# Copper recovery at the via floor during off-time

**Problem.** A cylindrical blind via of radius $a$ and depth $L$ is filled with copper plating electrolyte. Copper has been deposited on the sidewall at a uniform rate until the concentration in the via became steady. At $t=0$ the current is switched off. Find how the copper deficit at the via floor decays, its late-time form, and the slowest recovery time. Evaluate the result for an interposer via 300 µm deep at 35 °C.

**Answer.** With $D$ the diffusion coefficient of the copper ions, the floor deficit divided by its initial value tends to

$$\frac{32}{\pi^3}\,e^{-t/\tau},\qquad \tau=\frac{4L^2}{\pi^2D}.$$

## 1. Premises and conventions

The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=L$. The following premises are used.

1. Copper ions move in the via by diffusion alone, with a constant coefficient $D$. Convection and migration are set to zero.
2. The radius $a$ and the depth $L$ are constants; the change of shape by the deposit is left out of the model.
3. The bath holds the cross-sectional mean concentration at the mouth at the constant value $c_0$, during deposition and during off-time.
4. During deposition the sidewall consumes copper at a uniform molar flux $j>0$, and the floor consumes none. This is the sidewall-dominated limit; section 8 restores a floor flux.
5. During off-time no surface consumes or releases copper.

Let $c(z,t)$ be the mean concentration over the cross-section at depth $z$. The deficit is defined as

$$u(z,t)=c_0-c(z,t),$$

so a positive $u$ means depletion. "Floor deficit" means $u(L,t)$.

## 2. Balance over a slice

The mean axial flux, counted positive towards the floor, is $-D\,\partial c/\partial z$. This follows from Fick's law, because $D$ and the cross-section are constant and averaging therefore commutes with the derivative in $z$.

A slice of thickness $dz$ has volume $\pi a^2dz$ and sidewall area $2\pi a\,dz$. Its copper balance during deposition is

$$\pi a^2dz\,\frac{\partial c}{\partial t}=\pi a^2dz\,D\frac{\partial^2c}{\partial z^2}-2\pi a\,dz\,j .$$

Division by $\pi a^2dz$ gives

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}-\sigma,\qquad \sigma=\frac{2j}{a}.$$

Here $\sigma$ is the copper consumed per unit volume and time. Since $c_0$ is constant, substituting $c=c_0-u$ yields

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2}+\sigma .$$

Premise 3 gives $u=0$ at $z=0$. The floor consumes no copper, so the axial flux vanishes there and $\partial u/\partial z=0$ at $z=L$.

## 3. Steady profile before switch-off

In the steady state $\partial u/\partial t=0$. The profile $u_0(z)$ then satisfies

$$u_0''=-\frac{\sigma}{D},\qquad u_0(0)=0,\qquad u_0'(L)=0 .$$

Integrating once and using the floor condition gives

$$u_0'(z)=\frac{\sigma}{D}(L-z).$$

Integrating again and using the mouth condition gives

$$u_0(z)=\frac{\sigma}{D}\left(Lz-\frac{z^2}{2}\right).$$

The slope is positive for $z<L$, so the deficit is largest at the floor. Its value there is

$$u_0(L)=\frac{\sigma L^2}{2D}=\frac{jL^2}{aD}.$$

The mean concentration is positive throughout the via if $u_0(L)<c_0$. This condition is required of the operating point.

## 4. Equations for the off-time

Switching off removes the sink $\sigma$. The concentration field does not jump, because the fluxes are finite and a finite flux transfers no copper in zero time. Hence, for $t>0$,

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2},\qquad u(0,t)=0,\qquad \frac{\partial u}{\partial z}(L,t)=0,$$

with $u(z,0)=u_0(z)$.

The solution is unique. If $w$ is the difference of two solutions, it starts from zero and obeys the same boundary conditions. Multiplying its equation by $2w$ and integrating by parts gives

$$\frac{d}{dt}\int_0^Lw^2dz=-2D\int_0^L\left(\frac{\partial w}{\partial z}\right)^2dz\le0 .$$

The non-negative integral on the left starts at zero and cannot increase, so $w=0$.

## 5. Modes and their decay rates

Insert a product $u=X(z)T(t)$ into the diffusion equation and divide by $DXT$:

$$\frac{T'}{DT}=\frac{X''}{X}=-\lambda .$$

The left side depends on $t$ and the middle on $z$, so $\lambda$ is a constant. Multiplying $X''=-\lambda X$ by $X$ and integrating by parts gives

$$\int_0^L(X')^2dz=\lambda\int_0^LX^2dz .$$

The boundary term $[XX']_0^L$ has vanished because $X(0)=0$ and $X'(L)=0$. Thus $\lambda\ge0$. The case $\lambda=0$ would require $X'=0$, and then $X(0)=0$ makes $X$ vanish everywhere. Therefore $\lambda=k^2$ with $k>0$.

The mouth condition selects $X=\sin kz$. The floor condition becomes $\cos kL=0$, so

$$k_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\ldots$$

The time factor of mode $n$ is $e^{-Dk_n^2t}$. The smallest rate belongs to $n=0$, and its reciprocal is

$$\tau=\frac{1}{Dk_0^2}=\frac{4L^2}{\pi^2D}.$$

Since $k_n=(2n+1)k_0$, the other time factors are $e^{-(2n+1)^2t/\tau}$.

## 6. Amplitudes from the steady profile

By the Sturm–Liouville theorem the functions $\sin k_nz$ are orthogonal and complete on $0\le z\le L$ for these boundary conditions. Their norm is

$$\int_0^L\sin^2k_nz\,dz=\frac L2-\frac{\sin2k_nL}{4k_n}=\frac L2,$$

because $2k_nL=(2n+1)\pi$. The coefficient of mode $n$ in $u_0$ is therefore

$$b_n=\frac2L\,\frac{\sigma}{D}\,I_n,\qquad I_n=\int_0^L\left(Lz-\frac{z^2}{2}\right)\sin k_nz\,dz .$$

Integrate $I_n$ by parts:

$$I_n=\left[-\left(Lz-\frac{z^2}{2}\right)\frac{\cos k_nz}{k_n}\right]_0^L+\frac1{k_n}\int_0^L(L-z)\cos k_nz\,dz .$$

The bracket vanishes at $z=0$ through its polynomial and at $z=L$ through $\cos k_nL=0$. A second integration by parts gives

$$I_n=\frac1{k_n}\left\{\left[(L-z)\frac{\sin k_nz}{k_n}\right]_0^L+\frac1{k_n}\int_0^L\sin k_nz\,dz\right\}.$$

This bracket also vanishes at both ends. The remaining integral equals $(1-\cos k_nL)/k_n=1/k_n$. Hence

$$I_n=\frac1{k_n^3},\qquad b_n=\frac{2\sigma}{DLk_n^3}=\frac{16\,\sigma L^2}{\pi^3D(2n+1)^3}.$$

The deficit during off-time is

$$u(z,t)=\sum_{n=0}^{\infty}b_n\sin(k_nz)\,e^{-(2n+1)^2t/\tau}.$$

The coefficients fall as $(2n+1)^{-3}$, so the series converges uniformly for $t\ge0$ and takes the initial value $u_0$. For $t>0$ the exponentials also make the differentiated series converge, which permits differentiation term by term. The sum therefore satisfies all the equations of section 4.

## 7. Floor deficit and its late-time form

At the floor $\sin k_nL=(-1)^n$. Define the remaining fraction $\rho(t)=u(L,t)/u_0(L)$. Dividing by $u_0(L)=\sigma L^2/(2D)$ gives

$$\boxed{\rho(t)=\frac{32}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}\,e^{-(2n+1)^2t/\tau}}$$

The terms alternate in sign, and their magnitudes decrease towards zero. By the alternating-series theorem, the sum lies below its first term by less than the magnitude of the second:

$$0<\frac{32}{\pi^3}e^{-t/\tau}-\rho(t)<\frac{32}{27\pi^3}e^{-9t/\tau}.$$

Relative to the first term, the error of keeping that term alone is below $e^{-8t/\tau}/27$. This bound tends to zero as $t$ grows, so

$$\boxed{\rho(t)\simeq\frac{32}{\pi^3}\,e^{-\pi^2Dt/(4L^2)}\qquad(t\to\infty)}$$

The prefactor is 1.032. It exceeds 1 although $\rho(0)=1$, because the higher modes together subtract the excess at $t=0$.

The late-time form starts 3.2 % above the full series and merges with it within a fraction of $\tau$. Both are plotted as the remaining fraction of the floor deficit against $t/\tau$, so the curves hold for any $L$ and $D$ under the stated premises.

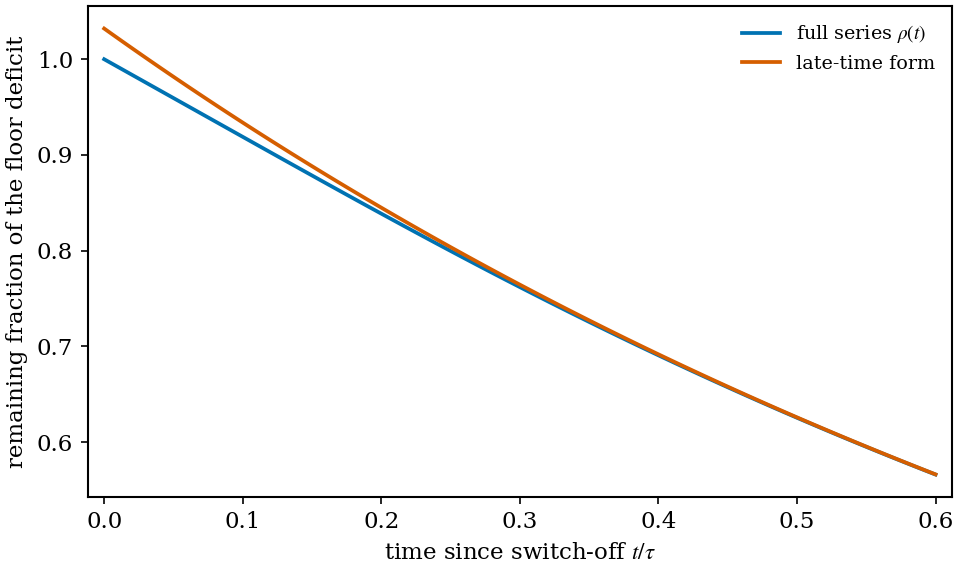

The time $\tau$ contains neither $j$, $a$ nor $c_0$. Under the stated premises, doubling the depth quadruples the recovery time, while changing the previous current density rescales the deficit without changing $\rho(t)$.

**Check by the area under the recovery curve.** Let $U(z)=\int_0^\infty u\,dt$. Since $u$ decays to zero, integrating the diffusion equation over time gives $-u_0=DU''$, with $U(0)=0$ and $U'(L)=0$. Multiply by $z$ and integrate over the depth. Integration by parts gives $\int_0^LzU''dz=-U(L)$, so

$$U(L)=\frac1D\int_0^Lz\,u_0\,dz=\frac{\sigma}{D^2}\left(\frac{L^4}{3}-\frac{L^4}{8}\right)=\frac{5\sigma L^4}{24D^2}.$$

Division by $u_0(L)$ yields

$$\int_0^\infty\rho\,dt=\frac{5L^2}{12D}.$$

The series, integrated term by term, gives

$$\int_0^\infty\rho\,dt=\frac{32\,\tau}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^5}.$$

The sum equals $5\pi^5/(3\cdot2^9)$. With $\tau=4L^2/(\pi^2D)$ the result is again $5L^2/(12D)$. The check involves both the amplitudes and the decay times.

## 8. Role of the sidewall-dominated premise

Suppose that the floor had also consumed copper, at a uniform flux $j_b$, before switch-off. The steady floor condition is then $Du_0'(L)=j_b$, and the profile becomes

$$u_0(z)=\frac{\sigma}{D}\left(Lz-\frac{z^2}{2}\right)+\frac{j_b}{D}z .$$

The ratio of the floor-driven to the sidewall-driven part of the floor deficit is

$$\beta=\frac{j_bL/D}{jL^2/(aD)}=\frac{j_b}{j}\,\frac aL .$$

The sidewall-dominated limit is $\beta\to0$.

The off-time equations are unchanged, and so is $\tau$. For the added linear profile, the first-mode contribution at the floor, divided by that profile's own floor value, is

$$\frac{2}{L^2}\int_0^Lz\sin k_0z\,dz=\frac{2}{L^2k_0^2}=\frac8{\pi^2}.$$

Weighting the two parts by their shares of the initial deficit gives the late-time prefactor

$$A(\beta)=\frac{32/\pi^3+8\beta/\pi^2}{1+\beta}.$$

It reduces to $32/\pi^3$ for $\beta\to0$. The prefactor therefore records where copper was consumed, whereas the slowest time depends on the depth and the diffusion coefficient.

## 9. Numerical illustration

The via is 300 µm deep and its electrolyte is at 35 °C. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| diffusion coefficient $D$ at this temperature | 7 × 10⁻¹⁰ m²/s |
| via radius $a$ | 25 µm |
| sidewall current density $i$ before switch-off | 10 A/m² |
| mouth concentration $c_0$ | 800 mol/m³ |

**Initial deficit.** Each copper ion $\mathrm{Cu^{2+}}$ takes up two electrons. With $i$ counted as a positive magnitude and all current assigned to copper deposition, $j=i/(2F)$, where $F$ is the Faraday constant. The floor deficit is

$$u_0(L)=\frac{iL^2}{2FaD}.$$

Its value is 267 mol/m³. This is below $c_0$, as section 3 requires, and leaves a mean floor concentration of 533 mol/m³ at switch-off.

**Slowest recovery time.** The formula $\tau=4L^2/(\pi^2D)$ gives 52.1 s.

**Time to a chosen residual.** Let the floor deficit be required to fall to a fraction $f$ = 0.05 of its initial value. Solving the late-time form for $t$ gives

$$t_f=\tau\ln\frac{32}{\pi^3f}.$$

The result is 158 s, or 3.03 times $\tau$. The relative-error bound $e^{-8t_f/\tau}/27$ for the late-time form is 1.1 × 10⁻¹² at this instant. The remaining floor deficit is 13.3 mol/m³, so the mean floor concentration has risen to 787 mol/m³.

In this model, an off-time of 158 s restores the via floor to within the chosen fraction of its initial deficit.